WHEN DOES A DUST PARTICLE STRIKE THE PLATE?
The critical Stokes number in a stagnation flow

A gas jet blows against a flat collection plate, and the gas turns aside before it gets there. A particle carried by the gas has inertia and turns less readily. This guide derives the condition under which inertia brings the particle to the plate. At each "Pause", cover the lines below and predict the next step.

1. PREMISES AND CONVENTIONS

The plate is the unbounded plane y = 0, and the gas fills y > 0. Velocities toward the plate are negative.

(a) The gas moves in a steady, inviscid, incompressible stagnation flow. Its velocity normal to the plate is u_y = −a y, with a constant rate a > 0. Its components along the plate are u_x = a x/2 and u_z = a z/2, so the divergence a/2 − a + a/2 is zero.

(b) The particle is a rigid sphere of diameter d, density ρ and mass m. It feels the Stokes drag 3πηd(u − v), where η is the gas viscosity, u the gas velocity at the particle and v the particle velocity. No other force acts along y.

(c) The particle counts as a point in its contact with the plate: impact means that its centre reaches y = 0.

(d) At t = 0 the particle is at height y₀ > 0 and has the local gas velocity, so dy/dt = −a y₀.

Pause. Which single time describes how fast drag changes the particle's velocity?

Newton's law reads m dv/dt = 3πηd(u − v). Dividing by 3πηd gives τ dv/dt = u − v, with the relaxation time τ = m/(3πηd). For a sphere m = πρd³/6, hence

τ = ρd²/(18η).

2. THE EQUATION FOR THE HEIGHT

The drag is linear in the velocity, and u_y depends on y alone. The motion normal to the plate therefore separates from the motion along it. With v_y = dy/dt and u_y = −a y,

τ d²y/dt² + dy/dt + a y = 0.

Measure time in units of τ and height in units of y₀: σ = t/τ and Y = y/y₀. Define the Stokes number of this flow as

St = aτ.

Multiplying the equation by τ/y₀ gives, with primes for derivatives by σ,

Y″ + Y′ + St Y = 0, Y(0) = 1, Y′(0) = −St.

The release height has dropped out, so whether the particle arrives depends on St alone.

Pause. This is the equation of a damped oscillator. Which kind of damping would let Y pass through zero?

Insert Y = exp(λσ). The result is λ² + λ + St = 0, with roots

λ = [−1 ± √(1 − 4St)]/2.

The roots are real and distinct for St < 1/4, equal for St = 1/4, and complex for St > 1/4. Real roots do not by themselves rule out a crossing, because an overdamped oscillator can cross zero once if it is pushed hard enough. The initial velocity must be used in each case.

3. BELOW THE THRESHOLD: St < 1/4

Let β = √(1 − 4St), so β > 0. The general solution with Y(0) = 1 is

Y = exp(−σ/2) [cosh(βσ/2) + B sinh(βσ/2)].

Its initial slope is −1/2 + Bβ/2. Setting this equal to −St gives

B = (1 − 2St)/β.

Pause. What is the sign of B, and what follows from it?

Since St < 1/4, the numerator exceeds 1/2 and B is positive. For σ ≥ 0 the cosh term is at least 1 and the sinh term is not negative. Thus Y > 0 at every finite time. The particle approaches the plate without reaching it.

4. AT THE THRESHOLD: St = 1/4

The double root is λ = −1/2, and the solution with Y(0) = 1 is exp(−σ/2)(1 + Cσ). The slope condition −1/2 + C = −1/4 gives C = 1/4, so

Y = exp(−σ/2)(1 + σ/4).

This too is positive at every finite time. Equality belongs to the side without impact.

5. ABOVE THE THRESHOLD: St > 1/4

Let ω = √(4St − 1) and θ = ωσ/2. The same matching of initial values gives

Y = exp(−σ/2) [cos θ + ((1 − 2St)/ω) sin θ].

Pause. How can you show that the bracket vanishes, and find the first time at which it does?

For 0 < θ < π, sin θ is positive, so the bracket may be divided by it. A zero then requires

cot θ = (2St − 1)/ω.

On this interval the cotangent falls continuously from +∞ to −∞, so it takes the required value exactly once. Since Y(0) = 1, this is the first zero. An impact therefore happens for every St > 1/4.

To find its time, use 4St = 1 + ω², which turns the condition into

cot θ = (ω² − 1)/(2ω).

The double-angle formula is cot 2φ = (cot²φ − 1)/(2 cot φ). Comparison gives cot φ = ω and θ = 2φ, with φ = arctan(1/ω) between 0 and π/2. Since σ = 2θ/ω, the impact time is

t* = (4τ/ω) arctan(1/ω), ω = √(4aτ − 1).

Sections 3 to 5 together prove the result:

The particle reaches the plate in finite time if and only if aτ > 1/4.

6. TWO LIMITS AND THE IMPACT SPEED

Pause. What should happen to t* as St falls toward 1/4?

There ω → 0 and arctan(1/ω) → π/2, so t* approaches 2πτ/ω and grows without bound. The impact moves off to infinite time as the threshold is approached from above.

In the opposite limit, St → ∞, ω² approaches 4St and arctan(1/ω) approaches 1/ω. Then t* approaches 4τ/ω², and a t* → 1. This is the flight time y₀/(a y₀) of a particle that keeps its release velocity.

Now find the speed at impact. At the zero, the bracket itself vanishes, so only its derivative contributes to Y′. The coefficient of sin θ equals −cot θ at that point, so the derivative of the bracket by θ is

−sin θ − cos²θ/sin θ = −1/sin θ.

From tan φ = 1/ω follows sin θ = sin 2φ = 2ω/(1 + ω²) = ω/(2St). Multiplying by dθ/dσ = ω/2 gives

Y′ = −(ω/2)(2St/ω) exp(−σ*/2) = −St exp(−σ*/2), σ* = t*/τ.

Restoring the units by the factor y₀/τ, the normal impact speed is

v* = a y₀ exp[−t*/(2τ)].

It is positive for every St > 1/4 and tends to zero as St falls to 1/4.

How hard does a particle strike once its Stokes number exceeds the threshold? The plot shows v* divided by the release speed a y₀, for release at the gas velocity, with the value set to zero where there is no impact. The speed rises very gently from zero just above St = 1/4, reaches 0.208 of the release speed at St = 1/2, and approaches the full release speed at large St.

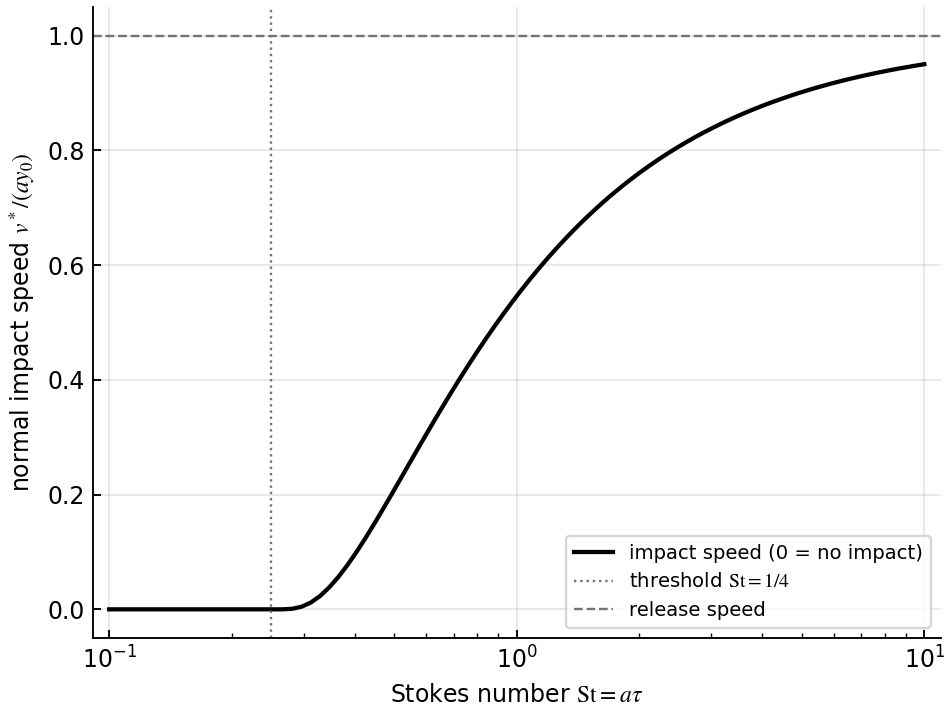

7. TEST YOURSELF: WHY THE RELEASE CONDITION MATTERS

Keep St < 1/4, but launch the particle toward the plate at a speed v₀ of your choice. Can it now arrive?

Pause. Change the initial slope in section 3 before reading on.

Let q = v₀τ/y₀, so that Y′(0) = −q. The coefficient becomes B = (1 − 2q)/β, and a zero at σ > 0 requires

tanh(βσ/2) = β/(2q − 1).

For σ > 0 the left side takes all values between 0 and 1, and no others. A solution exists if and only if 2q − 1 > β, which means

v₀ > (1 + β) y₀/(2τ).

A fast enough launch gives impact even below St = 1/4. The threshold 1/4 thus belongs to release at the gas velocity, premise (d).

8. ILLUSTRATION: SILICON DUST IN A JET

Treat the dust as model silicon spheres with an assumed density ρ = 2300 kg/m³. The gas has an assumed viscosity η = 1.8 × 10⁻⁵ Pa s, and the jet near the plate has an assumed rate a = 20000 s⁻¹. All premises of section 1 are kept.

Pause. Which diameter separates impact from no impact?

Set aρd²/(18η) = 1/4 and solve for the diameter:

d_c = √[9η/(2aρ)] = 1330 nm.

Now compare two spheres, both released at y₀ = 0.2 mm with the gas velocity.

Smaller sphere, d = 1000 nm:
τ = 7.10 × 10⁻⁶ s and St = 0.142. This is below 1/4, so the sphere never reaches the plate in this model.

Larger sphere, d = 2000 nm:
τ = 2.84 × 10⁻⁵ s and St = 0.568. This is above 1/4, so the sphere strikes the plate. Here ω = 1.13, which gives

t* = 7.31 × 10⁻⁵ s,
v* = 1.10 m/s.

At the moment when the larger sphere strikes, the formula of section 3 puts the smaller one at a height of 0.0358 mm. It continues to approach the plate, but inertia alone gives it no impact.